\section*{Optimum oxygen fraction for etching molybdenum through an oxychloride}

Molybdenum is etched here in a plasma fed with $\mathrm{Cl_2}$ and $\mathrm{O_2}$. The model assumes that every metal atom leaves as $\mathrm{MoO_2Cl_2}$, so each departure needs two oxygen atoms and two chlorine atoms. The question is which feed mixture makes departures most frequent. One metal atom with four adsorption sites is enough to answer it.

\subsection*{1. The cell and its rules}

Let $x$ be the fraction of $\mathrm{O_2}$ in the total molecular flow, so that $1-x$ is the fraction of $\mathrm{Cl_2}$. Both molecules hold two atoms, so $x$ is also the fraction of oxygen among the atoms fed. The total flow, the pressure and the plasma power are held fixed while $x$ varies, with $0<x<1$.

The cell obeys four rules.
\begin{enumerate}
\item It has four equivalent sites, and each site holds either one O or one Cl. No site is empty.
\item A site holding Cl changes to O at the rate $a k x$. A site holding O changes to Cl at the rate $a(1-x)$. Here $a$ is a rate, and $k>0$ is a pure number that does not depend on $x$.
\item The sites change independently of each other.
\item When the cell holds two O and two Cl, in any arrangement, $\mathrm{MoO_2Cl_2}$ leaves at the rate $\nu$. The next metal atom is then exposed, and its four sites are filled at once with a fixed mixture.
\end{enumerate}

The number $k$ is the factor by which oxygen is favoured: at equal flows, Cl is replaced by O at $k$ times the rate of the reverse change. The numerical examples use the assumed value $k=4$, so their results belong to the model.

Departures are taken to be slow compared with exchange, $\nu/a\to 0$. The cell has finitely many states, and exchange alone gives it one stationary distribution. The stationary distribution with departures therefore tends to the one set by exchange, and the departure rate per cell is, to leading order,
\begin{equation}
W=\nu\,p_2 ,
\end{equation}
where $p_2$ is the probability, under exchange alone, that the cell holds exactly two O.

\textbf{Stop and predict.} The product contains as many O atoms as Cl atoms. Does it follow that the best feed is half oxygen? Write down your answer before you continue.

\subsection*{2. One site}

Let $\theta$ be the probability that a given site holds O. Rule 2 gives
\begin{equation}
\frac{d\theta}{dt}=a k x(1-\theta)-a(1-x)\theta .
\end{equation}
In the stationary state the two terms cancel. With the ratio
\begin{equation}
r=\frac{\theta}{1-\theta}=\frac{kx}{1-x},
\end{equation}
the two coverages are
\begin{equation}
\theta_{\mathrm O}=\theta=\frac{r}{1+r}=\frac{kx}{kx+1-x},
\qquad
\theta_{\mathrm{Cl}}=1-\theta=\frac{1}{1+r}=\frac{1-x}{kx+1-x}.
\end{equation}

At $x=1/2$ the ratio is $r=k$. For $k=4$ the oxygen coverage is then 0.800, although the feed is half oxygen. The feed fraction and the coverage are different quantities, and the departure depends on the coverage.

\textbf{Stop and predict.} The four sites are independent. How many arrangements of two O and two Cl are there, and what is the probability of each?

\subsection*{3. Four sites}

Let $j$ be the number of O atoms in the cell, from 0 to 4. There are $4-j$ sites that can change from Cl to O, and $j$ sites that can change back. The stationary flow from $j$ to $j+1$ must equal the reverse flow, because the states form a chain with closed ends:
\begin{equation}
(4-j)\,a k x\,p_j=(j+1)\,a(1-x)\,p_{j+1}.
\end{equation}
Dividing by $a(1-x)$ gives the recursion
\begin{equation}
p_{j+1}=\frac{4-j}{j+1}\,r\,p_j .
\end{equation}
Starting from $p_0$, the five probabilities are in the proportion
\begin{equation}
p_0:p_1:p_2:p_3:p_4=1:4r:6r^2:4r^3:r^4 .
\end{equation}
The terms on the right add up to $(1+r)^4$. Hence
\begin{equation}
p_2=\frac{6r^2}{(1+r)^4}=6\,\theta_{\mathrm O}^2\,\theta_{\mathrm{Cl}}^2 .
\end{equation}

This answers the question about arrangements. There are six ways to choose the two oxygen sites, and each arrangement has the probability $\theta_{\mathrm O}^2\theta_{\mathrm{Cl}}^2$. The cell thus produces the rate law with the exponents $m=n=2$. The factor 6 scales the rate without moving its maximum.

\textbf{Stop and predict.} Exchanging the names O and Cl turns $r$ into $1/r$. What does this do to $p_2$, and which value of $r$ is singled out?

\subsection*{4. The maximum without calculus}

Replacing $r$ by $1/r$ leaves $p_2$ unchanged, and the positive value that maps onto itself is $r=1$. To show that the maximum lies there, use
\begin{equation}
\frac{4r}{(1+r)^2}=1-\left(\frac{1-r}{1+r}\right)^2 .
\end{equation}
Squaring this and multiplying by $6/16=3/8$ gives
\begin{equation}
p_2=\frac38\left[1-\left(\frac{1-r}{1+r}\right)^2\right]^2 .
\end{equation}
For $r>0$ the bracket lies between 0 and 1, and it equals 1 when $r=1$ and at no other point. The largest value of $p_2$ is therefore $3/8$, reached at equal coverages. Setting $kx/(1-x)=1$ gives the optimum feed fraction
\begin{equation}
x^*=\frac{1}{1+k}.
\end{equation}

For $k=4$ the optimum is $x^*=0.200$. A half-oxygen feed is best when $k=1$. When $k>1$, the feed must contain less oxygen than chlorine to make the two coverages equal.

The value of $k$ moves the optimum but does not change its height: $W$ reaches $3\nu/8$ for every $k>0$, provided that $\nu$ is the same.

\subsection*{5. Numbers for the cell}

\textbf{Stop and predict.} For $k=4$, take the feed fraction $x=0.1$, which lies below the optimum. Which feed fraction above the optimum gives the same rate?

The partner must have the ratio $1/r$. Solving $kx'/(1-x')=(1-x)/(kx)$ for $x'$ gives
\begin{equation}
x'=\frac{1-x}{1-x+k^2x}.
\end{equation}
With the numbers above, $x'=0.360$. The following values are calculated from the formulas for $\theta_{\mathrm O}$ and $p_2$.

\begin{center}
\begin{tabular}{cccc}
$x$ & $\theta_{\mathrm O}$ & $p_2=W/\nu$ & $W/W_{\max}$\\
\hline
0.05 & 0.174 & 0.124 & 0.330\\
0.1 & 0.308 & 0.272 & 0.726\\
0.200 & 0.500 & 0.375 & 1\\
0.360 & 0.692 & 0.272 & 0.726\\
0.5 & 0.800 & 0.154 & 0.410
\end{tabular}
\end{center}

The second and fourth rows have equal rates, and their oxygen coverages add up to 1. The last row is the half-oxygen feed. Its rate is 0.410 of the maximum.

The width of the maximum also has a closed form. Put $u=\ln r$. Since $4r/(1+r)^2=1/\cosh^2(u/2)$,
\begin{equation}
\frac{W}{W_{\max}}=\frac{1}{\cosh^4(u/2)} .
\end{equation}
The rate is half its maximum when $\cosh(u/2)=2^{1/4}$. The two ratios and their feed fractions are
\begin{equation}
r_\pm=\exp\!\left(\pm 2\,\mathrm{arcosh}\,2^{1/4}\right),
\qquad
x_\pm=\frac{r_\pm}{k+r_\pm}.
\end{equation}
For $k=4$ they are $x_-=0.0693$ and $x_+=0.456$. The curve is symmetric in $\ln r$, but in $x$ the upper half-rate point is farther from the optimum than the lower one.

The feed fraction $x$ runs over its whole range in the plot of $p_2=W/\nu$ for the filled four-site cell, with $k$ held at 1/4, 1 and 4 on the three curves. All three reach the same height $3/8$, at a feed fraction that falls as $k$ grows. The horizontal line marks half this height and cuts the curve for $k=4$ at $x_-$ and $x_+$.

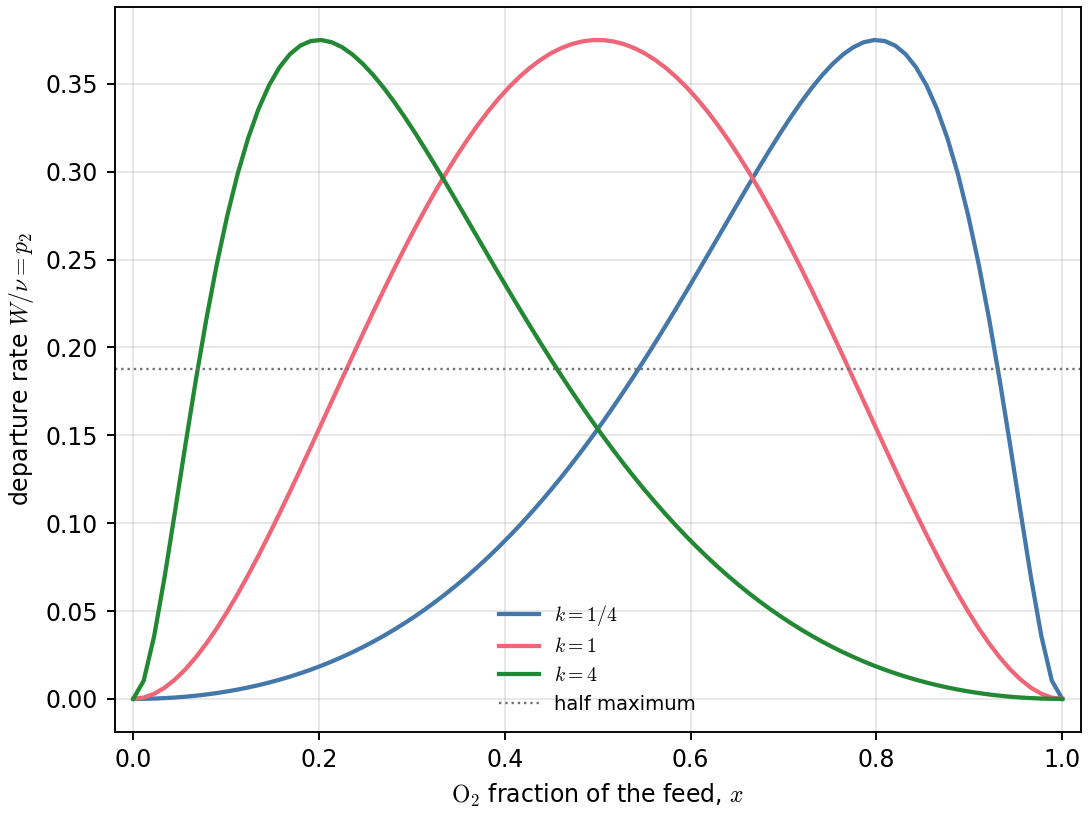

\subsection*{6. Comparison with the general statement}

Now let the rate be proportional to $\theta_{\mathrm O}^m\theta_{\mathrm{Cl}}^n$, with $m,n>0$ and the same filled surface:
\begin{equation}
R(x)=C\,\frac{(kx)^m(1-x)^n}{(kx+1-x)^{m+n}},
\end{equation}
where $C>0$ does not depend on $x$.

\textbf{Stop and predict.} The four-site cell gave equal coverages for equal exponents. What ratio of coverages do you expect for unequal exponents?

Take the logarithm and differentiate:
\begin{equation}
\frac{d\ln R}{dx}=\frac{m}{x}-\frac{n}{1-x}-\frac{(m+n)(k-1)}{kx+1-x}.
\end{equation}
Over a common denominator, the terms in $x^2$ cancel, which leaves
\begin{equation}
\frac{d\ln R}{dx}=\frac{m-(m+nk)x}{x(1-x)(kx+1-x)} .
\end{equation}
The denominator is positive for $0<x<1$. The numerator falls along a straight line and changes from positive to negative at
\begin{equation}
x^*=\frac{m}{m+nk}.
\end{equation}
This is therefore the single maximum in the interval. There $r=kx^*/(1-x^*)=m/n$, so
\begin{equation}
\theta_{\mathrm O}^*=\frac{m}{m+n},
\qquad
\theta_{\mathrm{Cl}}^*=\frac{n}{m+n}.
\end{equation}
At the optimum, the surface has the O-to-Cl ratio given by the exponents. The feed fraction then follows by undoing the preference $k$. Setting $m=n=2$ returns $x^*=1/(1+k)$, the result of the four-site cell.

The case $m=n$ cannot show how unequal exponents enter. For that, give the cell five sites and let the assumed product be $\mathrm{MoOCl_4}$, with one O and four Cl. There are five places for the O atom, so
\begin{equation}
p_1=5\,\theta_{\mathrm O}\,\theta_{\mathrm{Cl}}^4 .
\end{equation}
The general formula with $m=1$ and $n=4$ gives $x^*=1/(1+4k)$. With $k=4$ this is 0.0588, below the optimum 0.200 for $\mathrm{MoO_2Cl_2}$.

\subsection*{7. What the word ``filled'' contributes}

Suppose now that sites may be empty, and replace rule 2. An empty site takes up O at the rate $b k x$ and Cl at the rate $b(1-x)$. Either atom leaves its site at the rate $b s$, where $b$ is a rate and $s\ge0$ is a pure number. For $s>0$, balancing uptake and loss of each atom gives
\begin{equation}
\theta_{\mathrm O}:\theta_{\mathrm{Cl}}:\theta_{\mathrm{empty}}=kx:(1-x):s .
\end{equation}
The limit $s\to0$ restores the filled surface.

\textbf{Stop and predict.} The ratio $\theta_{\mathrm O}/\theta_{\mathrm{Cl}}$ is still $kx/(1-x)$. Does the optimum stay where it was?

The common denominator of the coverages is now $s+kx+1-x$. The same differentiation gives
\begin{equation}
\frac{d\ln R}{dx}=\frac{m(1+s)-\left[m+nk+(m+n)s\right]x}{x(1-x)(s+kx+1-x)},
\end{equation}
and hence
\begin{equation}
x^*_s=\frac{m(1+s)}{m+nk+(m+n)s}.
\end{equation}
For $m=n=2$ this becomes
\begin{equation}
x^*_s=\frac{1+s}{1+k+2s},
\qquad
\frac{dx^*_s}{ds}=\frac{k-1}{(1+k+2s)^2}.
\end{equation}
When $k>1$, empty sites move the optimum towards more oxygen. The reason is that the total coverage now depends on the feed: for $k>1$, raising $x$ raises the total uptake rate $b(kx+1-x)$ of an empty site, while the loss rate of either atom stays $bs$, which leaves fewer sites empty. As $s$ grows without bound, $x^*_s$ tends to $1/2$.

With $k=4$ and the assumed value $s=1$, the optimum is 0.286 instead of 0.200. The formula $m/(m+nk)$ thus rests on the filled surface, except when $k=1$, where $s$ cancels.

\subsection*{8. Two problems}

\textbf{Problem 1.} For a filled surface with $m=n=2$, two made-up readings give equal etch rates at $x_1=0.08$ and $x_2=0.3$. Find $k$ and the optimum.

\textbf{Problem 2.} In the four-site cell, $k$ is doubled from 4 while $\nu$ is unchanged. Predict the new optimum and the new maximum rate.

\medskip
\textbf{Solution 1.} Different feeds with equal rates have ratios whose product is 1. Therefore
\begin{equation}
k=\sqrt{\frac{(1-x_1)(1-x_2)}{x_1x_2}} .
\end{equation}
The readings give $k=5.18$ and $x^*=1/(1+k)=0.162$. This optimum lies between the two readings.

\textbf{Solution 2.} The optimum moves to $x^*=0.111$. The maximum rate remains $3\nu/8$, because it is reached at equal coverages for either value of $k$.